Question: Where does the acceptance rule of recoil growth come from?

I want to regrow lattice polymers with the recoil-growth move. Trial directions are declared open or closed at random, and when the growing chain runs into a dead end it backs up and tries another direction. Many different search histories end in the same chain, so I don't see how to write down the probability of proposing that chain, let alone how to satisfy detailed balance. What is the correct weight, what has to be counted in it, and how do I treat the old chain, which was not grown in this move? And what does the rule give for 100-mers on the cubic lattice at filling 0.7?

Answer

The histories can be summed once you separate two sources of randomness: a tree of trial directions with their open or closed labels, and the order in which that tree is searched. The order gives a factor 1/mᵢ for each monomer and the labels give a factor pᵢ. The remaining probabilities cancel between a move and its reverse.

Premises

(a) The lattice is periodic, with V sites and coordination number z. A chain is an ordered list of N sites. The bond leading to monomer i has bᵢ possible directions: b₂ = z, and bᵢ = z − 1 for i > 2, because immediate reversal is excluded. One chain is picked uniformly at random and removed, and the others stay frozen during the move. Its old conformation is o and the proposed one is n.

(b) The energy of the chain is U = u₁ + … + u_N, where uᵢ is the interaction of monomer i with the frozen surroundings and with monomers 1 to i − 1. A forbidden overlap has uᵢ = +∞. The target distribution is ρ ∝ exp(−βU), with β the inverse temperature, and U(o) is finite.

(c) The trial positions form a tree. Its root, at depth 1, is a site chosen uniformly. Each open node at depth i − 1 < N has k children, with k ≤ z − 1. They are k distinct directions drawn uniformly from the bᵢ possible ones and put in a uniformly random order. Each node, the root included, is declared open with probability

pᵢ = min(1, exp(−βuᵢ)),   (1)

where uᵢ is computed for the path leading to that node. The draws at different nodes are independent, and each is made once: a node that is revisited keeps its label and its children. Two paths arriving at the same lattice site count as different nodes. We may therefore imagine the whole tree drawn in advance, although a simulation need not draw the parts it does not visit.

(d) The search is depth first. The tip advances to its first untried open child, and if there is none it recoils to its parent. The root is fixed from the start. Monomer i > 1 becomes fixed when the tip first reaches depth

dᵢ = min(i + ℓ − 1, N).

Here ℓ ≥ 1 is the feeler length, which in this convention includes monomer i itself, so ℓ = 1 allows no recoil. The search succeeds on reaching depth N. If the root is closed, or if the tip would have to recoil from a fixed monomer, the move fails and o is kept.

Step 1. What the search selects

Call a node at depth i available if it is open and begins a path of open nodes reaching depth dᵢ. Such a path is a feeler. Let mᵢ be the number of available nodes among the k children of monomer i − 1, and set m₁ = 1.

The search fixes as monomer i the first available child of monomer i − 1. To see this, consider the moment when the tip first reaches depth dᵢ. Its ancestor at depth i is available, since the current path is a feeler. Every earlier sibling of that ancestor was closed, or was abandoned after all open paths below it had been explored. None of those paths reached dᵢ, because this is the first arrival there. The earlier siblings are thus unavailable. Conversely, if monomer i − 1 has an available child, a depth-first search below it reaches dᵢ before it runs out of nodes, so the move does not fail at this stage.

Step 2. Summing over search orders

Let T be the tree with its labels but without the ordering of siblings. Availability is a property of T and does not depend on that ordering. Suppose T contains n as a complete open path. Then every node of n is available, because the continuation of n supplies its feeler, and so mᵢ ≥ 1.

By Step 1, the search returns n if and only if, at each depth, the node of n comes first among the mᵢ available siblings. Each of these is equally likely to come first, and the orderings at different nodes are independent. Hence

P(n | T) = ∏ᵢ 1/mᵢ.   (2)

All search histories that lead to n in this tree are contained in (2).

Step 3. The probability of the tree

The root lies on the first site of n with probability 1/V. Writing C(b, k) for the binomial coefficient, a specified direction is among the k drawn with probability

C(bᵢ − 1, k − 1)/C(bᵢ, k) = k/bᵢ,

and its node is open with probability pᵢ(n). The tree therefore contains n as an open path with probability

c ∏ᵢ pᵢ(n),  where c = (1/V)(k/b₂)…(k/b_N).

The constant c is the same for every conformation.

Let Q(T | n) be the distribution of the tree conditional on this event. Because the draws are independent, Q can be sampled directly. Keep the nodes of n and label them open. At each depth i ≥ 2 draw k − 1 further directions uniformly from the remaining bᵢ − 1. Label these nodes and grow their side branches according to premise (c).

The joint probability of drawing T and obtaining n is the product of the probability that n is an open path, the conditional probability of the tree, and (2):

P(T, n) = c [∏ᵢ pᵢ(n)] Q(T | n) ∏ᵢ 1/mᵢ = c Q(T | n)/W(n),   (3)

with the weight

W(n) = ∏ᵢ mᵢ/pᵢ,  i = 1, …, N.   (4)

W depends on the tree as well as on the chain. To evaluate it after a successful search, count one for the chain's own direction, nothing for siblings already found closed or abandoned, and one for each untried sibling from which a feeler can be grown. The earlier outcomes must be kept, since (3) refers to the tree that produced n.

Step 4. The old chain

Draw a second tree T′ from Q(T′ | o), independently of T, in the same frozen surroundings and with n absent. The nodes of o are thus open by construction, and each of them after the first gets k − 1 random siblings. Then mᵢ(o) is one plus the number of those siblings that are available. The probabilities pᵢ(o) follow from (1) with the energies of the old chain, and (4) gives W(o).

Step 5. Super-detailed balance

A move is now specified by the chains o and n together with the trees T′ and T. Define its reverse as the move that starts from n, grows o in the tree T′, and draws T as the tree around n. Super-detailed balance is the requirement that these two moves carry equal probability flux for every pair of trees. By (3) it reads

ρ(o) Q(T′ | o) [c Q(T | n)/W(n)] acc(o → n)
= ρ(n) Q(T | n) [c Q(T′ | o)/W(o)] acc(n → o).   (5)

The probability of picking this chain is the same in both directions and has been left out. The constant c and both factors Q cancel, leaving

acc(o → n)/acc(n → o) = W(n) exp(−βU(n)) / [W(o) exp(−βU(o))] ≡ R.

The reverse move has the ratio 1/R, and min(1, R)/min(1, 1/R) = R whether R is above or below 1. So (5) is satisfied by

acc(o → n) = min{1, W(n) exp(−βU(n)) / [W(o) exp(−βU(o))]}.   (6)

Summing (5) over all T and T′ gives ρ(o) K(o → n) = ρ(n) K(n → o), where K is the total transition probability between two different conformations. This is ordinary detailed balance. Failed and rejected moves leave o unchanged and do not enter it. The Boltzmann distribution is therefore stationary under (6) for every k and ℓ allowed by premises (a) to (d).

Step 6. Inserting the opening probability

With (1), the quotient exp(−βuᵢ)/pᵢ equals 1 for uᵢ ≥ 0 and exp(−βuᵢ) for uᵢ < 0. Hence

W exp(−βU) = ∏ᵢ mᵢ max(1, exp(−βuᵢ)).   (7)

A positive uᵢ is already accounted for by the probability of being open and drops out, while a negative one remains. If no uᵢ is negative, as for chains with excluded volume and no attraction,

R = ∏ᵢ mᵢ(n) / ∏ᵢ mᵢ(o).   (8)

Numerical illustration

Take N = 100 on the cubic lattice (z = 6) at filling φ = 0.7, with k = 5 trial directions. As an assumed model of the melt, replace all excluded volume, apart from the ban on reversal, by a uniform penalty βu = −ln(1 − φ) = 1.20 per monomer. By (1), each trial is then open independently with probability p = 1 − φ = 0.3, as if each trial site were occupied independently with probability φ. The numbers below belong to this model.

Let sⱼ be the probability that an open node can be continued by j further open steps. A child begins an open path of j nodes with probability aⱼ = p sⱼ₋₁, and the k children are independent, so

s₀ = 1,  sⱼ = 1 − (1 − aⱼ)^k.

At depth i a feeler has j = min(ℓ, N − i + 1) nodes. In products over i = 2, …, N, the value j = ℓ thus occurs N − ℓ times, and each smaller j occurs once.

The side branches of the old chain are independent of one another, so its mᵢ are independent, with the distribution

qⱼ(m) = C(k − 1, m − 1) aⱼ^(m − 1) (1 − aⱼ)^(k − m),  m = 1, …, k.

For the new chain, (3) supplies an extra factor 1/m at each depth. Its mᵢ are again independent, with the distribution qⱼ(m)/(m hⱼ). Since C(k − 1, m − 1)/m = C(k, m)/k, the normalization is

hⱼ = Σₘ qⱼ(m)/m = sⱼ/(k aⱼ).

Now sum (3) over all trees and all V b₂…b_N conformations, and divide by the probability p that the root is open. This gives the probability S of completing a chain from an open root:

S = ∏ᵢ k p hⱼ = ∏ᵢ sⱼ/sⱼ₋₁ = s_ℓ (s_ℓ/s_(ℓ−1))^(N − 1 − ℓ).   (9)

To find the mean acceptance A of a completed chain, use the Fourier representation of exp(−|x|/2) with x = ln R:

min(1, R) = √R exp(−|ln R|/2) = (1/π) ∫₀^∞ Re[R^(1/2 + it)] dt/(t² + 1/4).

In the exponent, i is the imaginary unit. By (8), the average of this power of R factorizes over depths. With gⱼ(t) = Σₘ qⱼ(m) m^(−1/2 + it), the new chain contributes gⱼ/hⱼ at each depth and the old chain contributes the complex conjugate of gⱼ. Therefore

A = (1/π) ∫₀^∞ G(t) dt/(t² + 1/4),  G(t) = ∏ᵢ |gⱼ(t)|²/hⱼ.   (10)

Because 0 ≤ G(t) ≤ G(0), cutting the integral off at t = τ lowers A by at most G(0)/(πτ). The values below use τ = 40, for which this bound is less than 4 % of A in every row. The fraction of all attempts that end in an accepted move is pSA.

ℓ = 1:  S = 1.23 × 10⁻⁸,  A = 0.0012,  pSA = 4.5 × 10⁻¹²
ℓ = 2:  S = 1.53 × 10⁻⁴,  A = 0.0016,  pSA = 7.2 × 10⁻⁸
ℓ = 3:  S = 0.00780,  A = 0.0019,  pSA = 4.4 × 10⁻⁶
ℓ = 5:  S = 0.161,  A = 0.0022,  pSA = 1.1 × 10⁻⁴

Going from ℓ = 1 to ℓ = 5 multiplies the completion probability by 1.3 × 10⁷ and the mean acceptance by 1.8. In this model the gain from longer feelers thus comes mainly from completing more chains, while at all four lengths rule (6) accepts fewer than one in a hundred of the chains completed.

How does the gain in completed chains depend on the filling? The plot shows S from (9) against φ for the four feeler lengths, in the same model with N = 100 and k = 5. Every curve falls ever more steeply as the lattice fills, but a longer feeler postpones the fall to higher φ, so its advantage over growth without recoil (ℓ = 1) increases with the filling.

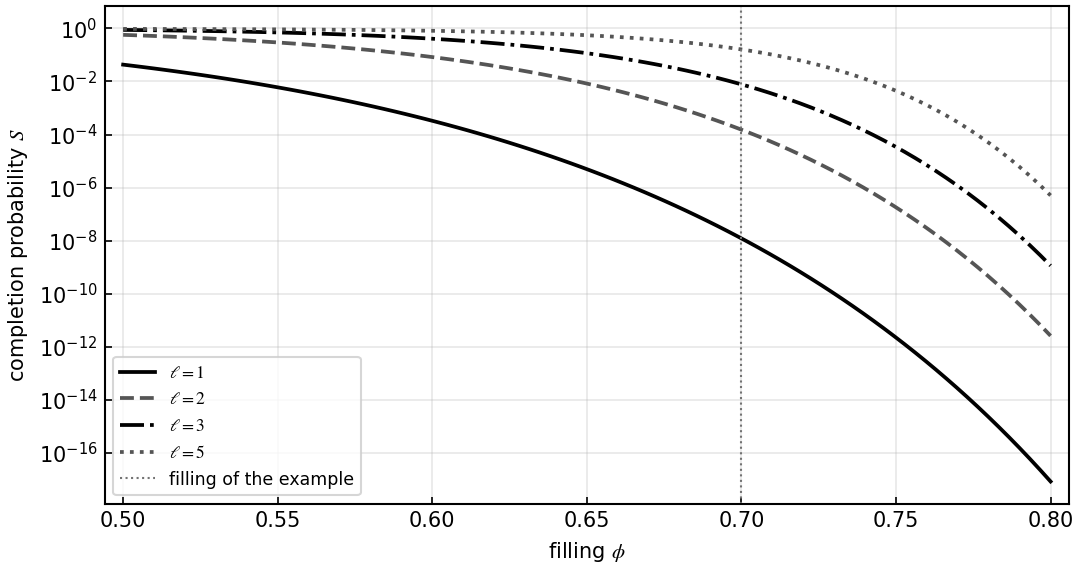

